# Carbon dimers at an oxidising SiC interface: from quadratic to linear production

## Premises and conventions

I treat the boundary between silicon carbide and its growing oxide as a thin reacting layer, and I work in the frame that moves with it. Oxidation releases carbon into this layer as single atoms, which I call monomers; their number per unit area is $C(t)$. A dimer is a bound pair of carbon atoms. I want the number $R$ of dimers formed per unit area and time in the steady state, as a function of the carbon supply. My model has six premises.

1. The layer is laterally uniform. I treat $C$ as a continuous variable and the positions of the monomers as uncorrelated, so that the rate of pair encounters is proportional to $C^2$.
2. Monomers enter at a constant rate $G>0$ per unit area and time, independent of $C$.
3. Monomers are lost one at a time at the rate $k_1C$ and do not return. The constant $k_1$ is the sum over all first-order channels, such as escape into the oxide or reaction with an oxidant held at fixed concentration.
4. Dimers form at the rate $k_2C^2$ per unit area, and each formation event removes two monomers.
5. A dimer, once formed, does not dissociate, capture further monomers or change any of the rates.
6. The temperature is constant during a run, and $k_1$ and $k_2$ are positive constants. When I vary $G$, I hold them fixed unless I state otherwise.

With $C$ in cm⁻², the supply $G$ and the production $R$ are in cm⁻² s⁻¹, $k_1$ is in s⁻¹ and $k_2$ is in cm² s⁻¹. My $k_2$ counts formation events. A coefficient $k_2'$ defined so that pairing consumes monomers at the rate $k_2'C^2$ is related to mine by $k_2'=2k_2$.

## The carbon balance and its steady state

The monomer density changes by the supply, minus the first-order loss, minus two atoms for every dimer formed:

$$\frac{dC}{dt}=G-k_1C-2k_2C^2. \tag{1}$$

I write $C_s$ for the steady density and define $R=k_2C_s^2$. Setting the derivative to zero gives

$$G=k_1C_s+2k_2C_s^2=k_1C_s+2R. \tag{2}$$

This says that each supplied atom is either lost singly or ends up as half of a dimer. As a quadratic in $C_s$, equation (2) has the discriminant $k_1^2+8k_2G>0$, so both roots are real. Their product is $-G/(2k_2)<0$, so one is positive and one is negative. A density cannot be negative, and I keep the positive root:

$$C_s=\frac{\sqrt{k_1^2+8k_2G}-k_1}{4k_2}=\frac{2G}{k_1+\sqrt{k_1^2+8k_2G}}. \tag{3}$$

The second form follows on multiplying numerator and denominator by $\sqrt{k_1^2+8k_2G}+k_1$, which turns the numerator into $8k_2G$. Squaring the first form and multiplying by $k_2$, I obtain the steady dimer production:

$$R=\frac{\left(\sqrt{k_1^2+8k_2G}-k_1\right)^2}{16k_2}=\frac G2-\frac{k_1}{8k_2}\left(\sqrt{k_1^2+8k_2G}-k_1\right). \tag{4}$$

The last expression comes from expanding the square. It equals $(G-k_1C_s)/2$, as the balance (2) requires.

## Reduction to one parameter

The two sinks in (1) remove monomers equally fast when $k_1C=2k_2C^2$. That condition defines a density scale, and the first-order loss at this density defines a supply scale:

$$C_\times=\frac{k_1}{2k_2},\qquad G_\times=k_1C_\times=\frac{k_1^2}{2k_2}. \tag{5}$$

I measure the steady density and the supply in these units:

$$c=\frac{C_s}{C_\times},\qquad g=\frac{G}{G_\times}=\frac{2k_2G}{k_1^2}.$$

Both $k_1C_\times$ and $2k_2C_\times^2$ equal $G_\times$, so dividing (2) by $G_\times$ removes the rate constants:

$$g=c+c^2,\qquad c=\frac{\sqrt{1+4g}-1}{2},\qquad R=\frac{G_\times}{2}\,c^2. \tag{6}$$

The curve $R(G)$ therefore depends on the rate constants through the single combination $k_1^2/k_2$. Two interfaces with the same value of this ratio have the same steady production at every supply, even if their monomer densities differ.

Next I define the yield $\eta$ as the fraction of the supplied carbon that goes into dimers. From (6),

$$\eta=\frac{2R}{G}=\frac{c^2}{g}=\frac{c}{1+c}. \tag{7}$$

Solving for the density gives $c=\eta/(1-\eta)$ and $1+c=1/(1-\eta)$. The product of these two is $g$, so

$$g=\frac{\eta}{(1-\eta)^2},\qquad \frac{dg}{d\eta}=\frac{1+\eta}{(1-\eta)^3}>0. \tag{8}$$

As $\eta$ runs from 0 to 1, $g$ rises monotonically from 0 to infinity. The yield is thus an increasing function of the supply, with the limits 0 and 1.

## The two limiting laws

I introduce a quadratic and a linear reference rate,

$$R_q=\frac{k_2G^2}{k_1^2}=\frac{G_\times}{2}g^2,\qquad R_l=\frac G2=\frac{G_\times}{2}g. \tag{9}$$

Their ratio is $R_q/R_l=g$, so they intersect at $G=G_\times$. Dividing the production in (6) by each of them, and using $c/g=1/(1+c)=1-\eta$, I find

$$\frac{R}{R_q}=(1-\eta)^2,\qquad \frac{R}{R_l}=\eta. \tag{10}$$

Both ratios are below 1, so each reference rate is an upper bound on $R$ at every supply. To bound the shortfalls I return to (8). It gives $\eta=g(1-\eta)^2<g$, and also $1-\eta=\sqrt{\eta/g}<1/\sqrt g$. Since $1-(1-\eta)^2=\eta(2-\eta)<2\eta$, it follows that

$$0<1-\frac{R}{R_q}<2g,\qquad 0<1-\frac{R}{R_l}<\frac{1}{\sqrt g}. \tag{11}$$

The first bound closes as $g\to0$ and the second as $g\to\infty$. This proves the two limits:

$$R\simeq\frac{k_2G^2}{k_1^2}\quad(G\ll G_\times),\qquad R\simeq\frac G2\quad(G\gg G_\times). \tag{12}$$

**Small supply.** For $g<1/4$ the binomial series of the square root in (6) converges and gives $c=g-g^2+2g^3-\dots$. Squaring $c/g$ yields

$$R=\frac{k_2G^2}{k_1^2}\left(1-2g+5g^2-\dots\right). \tag{13}$$

In this limit the first-order loss sets the density, $C_s\simeq G/k_1$. The density is proportional to the supply, and the pairing rate, which is proportional to the square of the density, is quadratic in the supply. By rapid monomer loss I mean this regime: $g\ll1$, or equivalently $k_1\gg\sqrt{2k_2G}$.

**Large supply.** I write $\eta=1-c/g$ and take $\sqrt g$ out of the root in (6), so that $c=\sqrt g\,\sqrt{1+1/(4g)}-1/2$. For $g>1/4$ I can expand in $1/g$, with the result

$$R=\frac G2\left(1-\frac{1}{\sqrt g}+\frac{1}{2g}-\dots\right). \tag{14}$$

Here pairing sets the density, $C_s\simeq\sqrt{G/(2k_2)}$. The square of this density is linear in $G$, and $k_2$ cancels from the leading term of $R$. The factor $1/2$ is the count of one dimer per two atoms. The approach to $G/2$ is an approach of the ratio $R/R_l$ to 1: the difference $G/2-R=k_1C_s/2$ keeps growing, asymptotically as $\sqrt G$.

## The local exponent

To follow the passage from one law to the other, I use the slope on logarithmic axes, $n=d\ln R/d\ln G$. From (6), $d\ln R=2\,dc/c$ and $d\ln G=(1+2c)\,dc/[c(1+c)]$. Their quotient is

$$n=\frac{2(1+c)}{1+2c}=1+\frac{1}{\sqrt{1+4g}}=\frac{2}{1+\eta}. \tag{15}$$

The second form uses $1+2c=\sqrt{1+4g}$, and the third uses $1+\eta=(1+2c)/(1+c)$. The exponent falls smoothly and monotonically from 2 to 1 as the supply increases. Inverting the third form gives $\eta=2/n-1$, so the slope at fixed rate constants determines the yield without a knowledge of $k_1$ or $k_2$.

Three conditions mark the middle of the crossover, and I evaluate each with (6), (7) and (15):

| Condition | $g$ | $c$ | $\eta$ | $n$ |
|---|---|---|---|---|
| Exponent halfway between its limits | $3/4$ | $1/2$ | $1/3$ | $3/2$ |
| Limiting laws intersect | $1$ | $(\sqrt5-1)/2$ | $(3-\sqrt5)/2$ | $1+1/\sqrt5$ |
| Carbon divides equally between the sinks | $2$ | $1$ | $1/2$ | $4/3$ |

I adopt the intersection, $G=G_\times$, as my definition of the crossover supply. At that point the production is 0.382 times the common value of the two limiting laws.

The width of the crossover follows from (10) once I choose a tolerance $\delta$ between 0 and 1. The requirement $R\ge(1-\delta)R_q$ is equivalent to $\eta\le1-\sqrt{1-\delta}$. The requirement $R\ge(1-\delta)R_l$ is equivalent to $\eta\ge1-\delta$. Because (8) is monotonic, these become $g\le g_q$ and $g\ge g_l$, with

$$g_q=\frac{1-\sqrt{1-\delta}}{1-\delta},\qquad g_l=\frac{1-\delta}{\delta^2}. \tag{16}$$

For small $\delta$ these behave as $\delta/2$ and $1/\delta^2$. The ratio $g_l/g_q$ then approaches $2/\delta^3$. It contains no rate constant: changing $k_1$ or $k_2$ shifts the crossover along the logarithmic supply axis and leaves its width unchanged.

## Reaching the steady state

To apply (4) to a run of finite duration, I need to show that the steady state is reached and to find how long that takes. With $y=C/C_\times$ and $\tau=k_1t$, equation (1) becomes

$$\frac{dy}{d\tau}=g-y-y^2=-(y-c)(y+1+c), \tag{17}$$

where the factorisation uses $g=c+c^2$. I set $s=1+2c=\sqrt{1+4g}$ and introduce $w=(y-c)/(y+1+c)$. Then $dw/dy=s/(y+1+c)^2$, and the chain rule turns (17) into $dw/d\tau=-sw$. Hence $w=w(0)e^{-s\tau}$.

Any initial density $y(0)\ge0$ gives $-1<w(0)<1$. The inverse relation $y=[c+(1+c)w]/(1-w)$ therefore stays finite and tends to $c$. The steady state attracts every non-negative initial density, with the relaxation time

$$t_r=\frac{1}{k_1s}=\frac{1}{\sqrt{k_1^2+8k_2G}}. \tag{18}$$

For a layer that starts empty, $w(0)=-c/(1+c)=-\eta$, where $\eta$ continues to denote the steady yield. The solution is

$$y(\tau)=c\,\frac{1-e^{-s\tau}}{1+\eta e^{-s\tau}}=c-\frac{s\eta e^{-s\tau}}{1+\eta e^{-s\tau}}. \tag{19}$$

The number of dimers formed per unit area up to time $t$ is

$$N(t)=\int_0^t k_2C^2\,dt'=\frac{C_\times}{2}\int_0^\tau y^2\,d\tau'.$$

I avoid integrating the square directly by using (17) in the form $y^2=g-y-dy/d\tau$. The last term of (19), with its sign, is the derivative of $\ln(1+\eta e^{-s\tau})$, so

$$\int_0^\tau y\,d\tau'=c\tau+\ln\frac{1+\eta e^{-s\tau}}{1+\eta}.$$

With $g-c=c^2$ and $C_\times c^2\tau/2=Rt$, I arrive at

$$N(t)=Rt-\frac{C_\times}{2}\left[y(\tau)+\ln\frac{1+\eta e^{-s\tau}}{1+\eta}\right]. \tag{20}$$

By (19), $y<c$ at all finite times, so the instantaneous production is below $R$ and the deficit $Rt-N$ increases monotonically from zero. Its limit is $(C_\times/2)[c-\ln(1+\eta)]$, which I write as $Rt_{\rm lag}$. For $t>0$ this gives

$$0<1-\frac{N(t)}{Rt}<\frac{t_{\rm lag}}{t},\qquad t_{\rm lag}=\frac{c-\ln(1+\eta)}{k_1c^2}. \tag{21}$$

For small $c$, $\ln(1+\eta)=c-3c^2/2+\dots$, so under rapid monomer loss the lag tends to $3/(2k_1)$.

## Dimers formed in consuming a fixed depth

I now add a premise that ties the supply to the oxidation. The crystal contains $\rho$ carbon atoms per unit volume, the interface advances into it at a constant speed $v$, and a fixed fraction $f$ of the released carbon enters the layer as monomers. The remainder takes no part in the kinetics. Then $G=f\rho v$, and consuming a depth $d$ of crystal takes the time $d/v$. The steady-state count of dimers formed is

$$N_s=R\,\frac dv=\frac12 f\rho d\,\eta, \tag{22}$$

and (21) bounds its difference from the count for an initially empty layer. Inserting the limits (12) gives

$$N_s\simeq\frac{k_2f^2\rho^2\,v\,d}{k_1^2}\quad(g\ll1),\qquad N_s\simeq\frac12f\rho d\quad(g\gg1). \tag{23}$$

In the quadratic regime the number of dimers formed for a given depth is proportional to the oxidation speed. In the linear regime it saturates at half the number of monomers supplied. In between, (22) gives $d\ln N_s/d\ln v=n-1$.

## Changing the rate constants and the temperature

The yield is a function of $g$ alone. Since $\eta=2R/G$, equation (15) gives $d\ln\eta/d\ln g=n-1$. I now let all three parameters differ between runs, so that $d\ln g=d\ln G+d\ln k_2-2\,d\ln k_1$. From $R=G\eta/2$ I obtain

$$d\ln R=n\,d\ln G+(n-1)\left(d\ln k_2-2\,d\ln k_1\right). \tag{24}$$

A small fractional increase of $k_1$ thus lowers $R$ twice as much as the same fractional decrease of $k_2$. Both effects vanish in the linear limit, where $n\to1$.

For the temperature dependence I assume Arrhenius laws with constant prefactors, with $T$ the absolute temperature and $k_B$ the Boltzmann constant:

$$k_1=\nu_1e^{-E_1/k_BT},\qquad k_2=\nu_2e^{-E_2/k_BT},\qquad G\propto e^{-E_G/k_BT}.$$

I define the apparent activation energy of a quantity $X$ as $E_X=-d\ln X/d(1/k_BT)$. Equation (24) then gives

$$E_\eta=(n-1)(E_G+E_2-2E_1),\qquad E_R=E_G+E_\eta. \tag{25}$$

The activation energy of the production passes from $2E_G+E_2-2E_1$ in the quadratic limit to $E_G$ in the linear limit. If $2E_1>E_G+E_2$, heating lowers $g$, moves the interface towards the quadratic regime and reduces the yield. If the inequality is reversed, heating raises the yield.

Equations (1) to (21) hold under premises 1 to 6. Equations (22) and (23) need in addition the supply law $G=f\rho v$, and (25) needs the Arrhenius laws.

## Numerical illustration: oxidation at 1500 °C with rapid monomer loss

I take a model interface at 1500 °C, that is $T=$ 1773.15 K and $k_BT=$ 0.1528 eV. It advances at $v=$ 0.1 nm/s through a depth $d=$ 20 nm, which takes 200 s. The following parameters are all assumed round values, so the results belong to the model and are not measured properties of silicon carbide.

| Assumed parameter | Value |
|---|---|
| Carbon density $\rho$ | 5 × 10²² cm⁻³ |
| Monomer fraction $f$ | 0.1 |
| Loss prefactor $\nu_1$ | 10¹³ s⁻¹ |
| Loss barrier $E_1$ | 3.0 eV |
| Pairing prefactor $\nu_2$ | 0.01 cm² s⁻¹ |
| Pairing barrier $E_2$ | 2.0 eV |
| Activation energy of the supply $E_G$ | 2.5 eV |

The rate constants are $k_1=$ 2.97 × 10⁴ s⁻¹ and $k_2=$ 2.07 × 10⁻⁸ cm² s⁻¹. By (5) the scales are $C_\times=$ 7.19 × 10¹¹ cm⁻² and $G_\times=$ 2.14 × 10¹⁶ cm⁻² s⁻¹. The supply is $G=$ 5.00 × 10¹³ cm⁻² s⁻¹, so $g=$ 0.00234. The loss constant exceeds $\sqrt{2k_2G}$ by a factor of 20.7, which places the model in the regime of rapid monomer loss.

Equations (3) and (4) give $C_s=$ 1.68 × 10⁹ cm⁻² and $R=$ 5.82 × 10¹⁰ cm⁻² s⁻¹. The yield is 0.233 percent and the local exponent is $n=$ 1.995. The production lies 0.465 percent below the quadratic law, within the bound of 0.468 percent set by (11).

Raising the supply at the same rate constants carries the model through the crossover:

| $G$ (cm⁻² s⁻¹) | $g$ | $R$ (cm⁻² s⁻¹) | $\eta$ | $n$ |
|---|---|---|---|---|
| 1 × 10¹⁵ | 0.0468 | 2.14 × 10¹³ | 0.0429 | 1.92 |
| 1 × 10¹⁶ | 0.468 | 1.29 × 10¹⁵ | 0.258 | 1.59 |
| 1 × 10¹⁷ | 4.68 | 3.16 × 10¹⁶ | 0.632 | 1.23 |
| 1 × 10¹⁸ | 46.8 | 4.32 × 10¹⁷ | 0.864 | 1.07 |
| 1 × 10¹⁹ | 468 | 4.77 × 10¹⁸ | 0.955 | 1.02 |

For a tolerance $\delta=$ 0.1, equation (16) gives $g_q=$ 0.0570 and $g_l=$ 90, so the crossover spans 3.2 decades of supply. The quadratic law meets this tolerance up to an interface speed of 2.44 nm/s. The linear law meets it from a supply of 1.92 × 10¹⁸ cm⁻² s⁻¹ upwards.

The production bends from slope 2 to slope 1 on logarithmic axes and stays below both limiting laws, as the figure shows for (4) and (9) with $k_1$ and $k_2$ held at their values for 1500 °C. The middle vertical line marks $G_\times$, where the two laws intersect and $R$ is 0.382 times their common value. The outer lines, at $g_qG_\times$ and $g_lG_\times$, enclose the supplies for which $R$ falls more than 10 percent short of both laws.

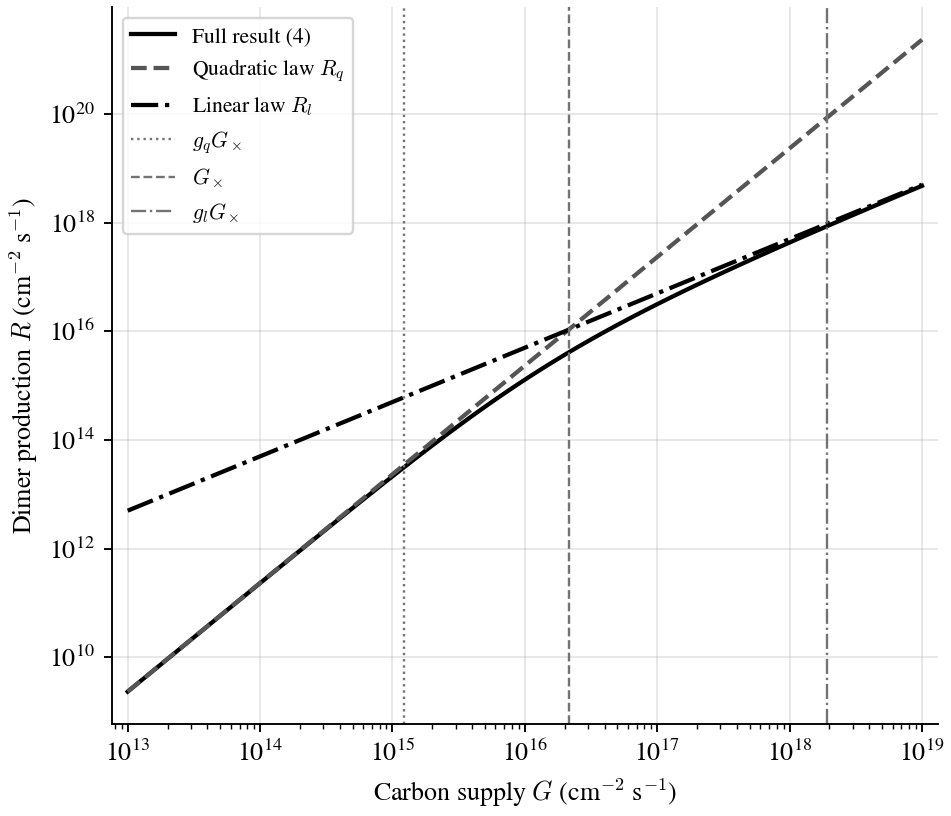

At the original speed, the relaxation time (18) is 3.35 × 10⁻⁵ s and the lag is 5.03 × 10⁻⁵ s. By (21), the steady-state count exceeds the count for an initially empty layer by less than one part in a million. Of the 1.00 × 10¹⁶ monomers supplied per cm² during the run, pairing makes $N_s=$ 1.16 × 10¹³ dimers per cm².

Equation (25) gives $E_R=$ 1.01 eV and $E_\eta=$ −1.49 eV. A small rise in temperature therefore increases the dimers formed per second and decreases the number formed in consuming the given depth. Doubling the speed at fixed temperature and rate constants multiplies $R$ by 3.98 and $N_s$ by 1.99, against the factors 4 and 2 of the quadratic limit.